Supercell twists as shifted k-point meshes, and the condition for real wavefunctions

1. On "a supercell with a twist"

Take a crystal in d dimensions with primitive vectors aₗ and reciprocal vectors bₗ, where aⱼ·bₗ = 2πδⱼₗ. A supercell has the edges Aⱼ = Σₗ Sⱼₗ aₗ, with S an integer matrix and det S ≠ 0. Its reciprocal vectors Bⱼ obey Aⱼ·Bₗ = 2πδⱼₗ. Write G for any integer combination of the bₗ and G_s for any integer combination of the Bⱼ. The twist k_s is the boundary condition

ψ(r + Aⱼ) = exp(iθⱼ) ψ(r), with θⱼ = k_s·Aⱼ.   (1)

Each angle counts modulo 2π, so k_s counts modulo G_s. A Bloch wave vector counts modulo G, and k ≡ k′ means that the two differ by some G.

The one-electron Hamiltonian H is taken to have the primitive periodicity, to act alike on both spins, and to commute with complex conjugation. There is no magnetic field and no spin-orbit coupling.

2. On "the supercell contains |det S| points"

Primitive translations commute with H and with one another, and they preserve (1). The eigenfunctions can therefore be chosen as Bloch waves, ψ(r + aₗ) = exp(ik·aₗ) ψ(r). Such a wave obeys (1) if and only if exp[i(k − k_s)·Aⱼ] = 1 for every j, that is,

k = k_s + G_s.   (2)

From Aⱼ·bₗ = 2πSⱼₗ follows bₗ = Σⱼ Sⱼₗ Bⱼ. Every G is thus a G_s, and the primitive reciprocal cell has |det S| times the volume of the supercell's. The set (2) has one point per supercell reciprocal cell, so it has |det S| inequivalent points in the primitive zone. The twist shifts this mesh rigidly, and each point brings all its bands.

3. On "closed under k → −k"

Conjugation turns a Bloch wave at k into one at −k with the same energy. Call −k the partner of k. If the mesh holds the partner of even one of its points, then −(k_s + G_s) = k_s + G_s′ + G, and 2k_s is a supercell reciprocal lattice vector. Conversely, if 2k_s is such a vector, then −(k_s + G_s) = k_s + (−2k_s − G_s) is on the mesh for every G_s. Either all points have their partners or none has. Closure is equivalent to

2k_s = some G_s, that is, θⱼ = 0 or π for every j.   (3)

Two choices per direction give 2 twists in one dimension, 4 in two and 8 in three, whatever S is. Call them the real twists.

At a real twist the factors in (1) are ±1. The real and imaginary parts of an eigenfunction then obey both (1) and the eigenvalue equation, so a real eigenbasis exists. At any other twist, some ratio ψ(r + Aⱼ)/ψ(r) is not real wherever ψ(r) ≠ 0, and no constant phase factor can make ψ real.

4. On the smallest case: two sites

Folding needs |det S| ≥ 2. Take a chain of spacing ℓ with one orbital per site, orthonormal orbitals, zero site energy and hopping −t between neighbours. For all numbers below, assume t = 2 eV. With S = 2 the twist angle is θ = 2k_sℓ, and the amplitudes obey ψₙ₊₂ = exp(iθ) ψₙ. Using this to eliminate ψ₋₁ and ψ₂ leaves

εψ₀ = −t [1 + exp(−iθ)] ψ₁,
εψ₁ = −t [1 + exp(iθ)] ψ₀.

The solutions are

ε = ∓2t cos(θ/2), with ψₙ = (±1)ⁿ exp(iθn/2).   (4)

These are the energies −2t cos kℓ of the infinite chain at kℓ = θ/2 and θ/2 + π, the two points required by (2).

At θ = 0 the levels are ∓4.00 eV. The points kℓ = 0 and π are each their own partner, and the waves 1 and (−1)ⁿ are already real.

At θ = π both levels are zero. The points kℓ = ±π/2 are partners of each other. Both Bloch waves are complex, but they combine into cos(πn/2) and sin(πn/2), which are real and change sign after two sites.

At θ = π/2 the levels are ∓2.83 eV. The points are kℓ = π/4 and 5π/4, and neither partner is on the mesh.

5. On a real matrix that does not give a real wavefunction

Substitute ψₙ = exp(iθn/2) χₙ in the two-site equations. Both off-diagonal elements become −2t cos(θ/2), and the eigenvectors χ = (1, ±1) are real at every θ. The phase has moved into the basis, and the wave (4) is unchanged. Condition (3) concerns the values of ψ throughout the crystal, so a real Hamiltonian matrix in a twist-dependent basis does not establish it.

6. On the eight-atom cubic cell of silicon

The diamond structure with cube edge a has the fcc primitive vectors

a₁ = (a/2)(0, 1, 1), a₂ = (a/2)(1, 0, 1), a₃ = (a/2)(1, 1, 0).

Each lattice point R carries an atom α at R and an atom β at R + (a/4)(1, 1, 1). The cube edges are

A₁ = −a₁ + a₂ + a₃, A₂ = a₁ − a₂ + a₃, A₃ = a₁ + a₂ − a₃.

The coefficients are the rows of S, and det S = 4. The cube holds four primitive cells, at R₀ = 0, R₁ = a₁, R₂ = a₂ and R₃ = a₃, and hence eight atoms.

Quote wave vectors in units of 2π/a. The G_s are then all integer triples, and the G are the triples whose entries are all even or all odd. An integer triple that is not a G has one entry of different parity from the other two, and subtracting 1 from that entry gives a G. The mesh is therefore

k₀ = k_s, k₁ = k_s + (1, 0, 0), k₂ = k_s + (0, 1, 0), k₃ = k_s + (0, 0, 1),   (5)

with k_s = (θ₁, θ₂, θ₃)/2π.

7. On who is whose partner

The eight real twists fall into four types under permutation of the axes. The points are listed in the order of (5), some shifted by a G.

Twist (0, 0, 0): the points are (0, 0, 0), (1, 0, 0), (0, 1, 0), (0, 0, 1), namely Γ and the three X points. Each is its own partner.

Twist (π, 0, 0), one of three: the points are (½, 0, 0), (−½, 0, 0), (½, 1, 0), (½, 0, 1). The first two are partners. So are the last two, whose sum (1, 1, 1) is a G.

Twist (π, π, 0), one of three: the points are (½, ½, 0), (−½, ½, 0), (½, −½, 0), (−½, −½, 0). The partners are k₀ with k₃ and k₁ with k₂.

Twist (π, π, π): the points are (½, ½, ½), (−½, ½, ½), (½, −½, ½), (½, ½, −½), the four L points. Each is its own partner.

A single Bloch wave can be real only if every exp(ik·aₗ) is ±1, which means k ≡ −k. At six of the eight real twists no point has this property, so every real orbital there must mix different mesh points.

For contrast, the twist (π/2, π/2, π/2) has k_s = (¼, ¼, ¼). The sum of any two of its points has half-integer entries and is not a G, so no point has a partner.

8. On writing the eight-site Hamiltonian without k-points

Put the model of comment 4 on this lattice, with hopping −t from each atom to its four neighbours. The geometry is that of silicon, and the energies are the model's. The α atom of cell R is bonded to the β atoms of cells R, R − a₁, R − a₂ and R − a₃.

A bond that leaves the supercell is brought back by (1), with a factor pⱼ = exp(−iθⱼ) for each displacement −Aⱼ. For example, the α atom of cell R₁ reaches the cells R₁, R₀, R₃ − A₁ and R₂ − A₁, with the factors 1, 1, p₁ and p₁. Collect the four α amplitudes in a column u and the four β amplitudes in a column v. Then

εu = −t F v, εv = −t F†u,

where the rows of F are

row 0: (1, p₂p₃, p₁p₃, p₁p₂)
row 1: (1, 1, p₁, p₁)
row 2: (1, p₂, 1, p₂)
row 3: (1, p₃, p₃, 1).

Each pⱼ occurs alone as an entry. In this basis of site amplitudes, F is therefore real at the eight twists (3) and at no others.

9. On recovering the mesh from the matrix

For each point kₘ of (5), form the column wₘ with the entries exp(ikₘ·Rⱼ), j = 0, …, 3. Entry by entry, the four columns equal w₀ times the sign patterns (1, 1, 1, 1), (1, 1, −1, −1), (1, −1, 1, −1) and (1, −1, −1, 1). They are orthogonal and thus form a basis. Multiplication by F gives

F wₘ = fₘ wₘ, with fₘ = 1 + Σₗ exp(−ikₘ·aₗ).

Since the basis is orthogonal, F†wₘ = fₘ* wₘ as well. The eight-site problem splits into four two-level problems, one per mesh point, as comment 2 requires. With gₘ = |fₘ|, the levels are ε = ∓t gₘ. For gₘ ≠ 0 the eigenvectors are (u, v) ∝ (wₘ, ±fₘ* wₘ/gₘ). For gₘ = 0, both (wₘ, 0) and (0, wₘ) have zero energy.

Expand |f₀|², combine its six cosines in pairs, and write cⱼ = cos(θⱼ/2). The result is

g₀ = 2√(1 + c₁c₂ + c₂c₃ + c₃c₁).   (6)

For m = 1, 2, 3, the shift in (5) adds 2π to θₘ, so gₘ is (6) with the sign of cₘ reversed.

10. On the numbers

Fill the cell with eight non-interacting electrons, four of each spin. The ground-state energy is E = −2t(g₀ + g₁ + g₂ + g₃). The gap between the fourth and fifth levels is 2t times the smallest gₘ.

Twist | g₀, g₁, g₂, g₃ | E (eV) | gap (eV)
(0, 0, 0) | 4, 0, 0, 0 | -16.00 | 0
(π, 0, 0) | 2√2, 2√2, 0, 0 | -22.63 | 0
(π, π, 0) | 2, 2, 2, 2 | -32.00 | 8.00
(π, π, π) | 2, 2, 2, 2 | -32.00 | 8.00
(π/2, π/2, π/2) | √10, √2, √2, √2 | -29.62 | 5.66

Direct diagonalisation of the 8 × 8 matrix gives the same energies. The partners found in comment 7 have equal gₘ. The third and fourth rows have the same spectrum on different meshes, so the spectrum does not determine the mesh.

At those two twists F is real, with entries ±1 and FᵀF = 4 times the unit matrix. The occupied orbitals can then be written down directly. Orbital j has the amplitude 1/√2 on β site j, zero on the other β sites, and Fₗⱼ/√8 on α site l. These four orbitals are real and orthonormal, and each has the energy −2t.

Summing the occupied levels from (6) gives E between the tabulated twists as well, and the figure follows it along (θ, 0, 0), (θ, θ, 0) and (θ, θ, θ) at t = 2 eV. Each curve is symmetric about θ = π, because opposite twists have the same spectrum, but the mesh is its own conjugate only there and at the two ends. The curves start together from -16.00 eV and fall to their minima at θ = π, which are -22.63 eV for the first and -32.00 eV for the other two.

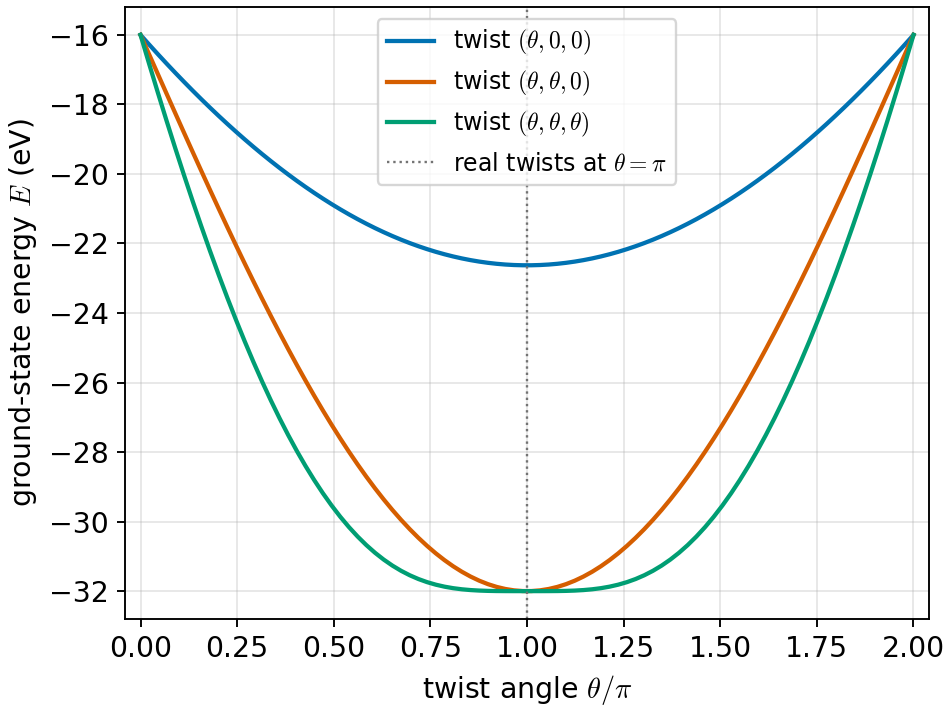

11. On "real orbitals can be chosen"

A closed mesh allows a real choice, but the occupation must make that choice. Two Slater determinants are proportional if and only if their orbitals span the same space. A determinant D is therefore real up to a constant phase if and only if its occupied space is closed under conjugation. At a real twist this is guaranteed when each degenerate level is either full or empty.

The twist (π, 0, 0) shows what happens otherwise. Each spin fills the two negative levels and must choose two of the four zero-energy states. These are built from w₂ = (1, −1, i, −i) and w₃ = w₂*.

Filling (w₂, 0) and (0, w₂) occupies k₂ twice and leaves its partner empty. The determinant is then orthogonal to its own conjugate, and no phase makes it real.

Filling (w₂, 0) and (w₃, 0) gives the same energy. This pair spans the same space as the real states with u = (1, −1, 0, 0) and u = (0, 0, 1, −1), both with v = 0, and the determinant is real up to a constant phase.

The last row of the table is the opposite case. Its levels are all full or empty, but (3) fails and no real orbital exists.

12. On the many-electron function in Monte Carlo

Impose (1) on each electron coordinate separately, with the same twist for both spins, and add a real interaction with the periodicity of the supercell. The two arguments at the end of comment 3 use neither Bloch waves nor independence of the electrons. They apply to the many-electron function Ψ with one electron moved by Aⱼ. Real eigenfunctions thus exist at the real twists, and at any other twist no nonzero Ψ is real.

Take a trial function made of one determinant per spin and a positive Jastrow factor with the supercell periodicity. It is real up to a constant phase when (3) holds and each occupied space is closed under conjugation. It then has the regions of definite sign that define a fixed-node constraint. When (3) fails, moving one electron by a suitable Aⱼ multiplies Ψ by a factor other than ±1, so a constraint taken from Ψ has to fix a phase that is not just a sign.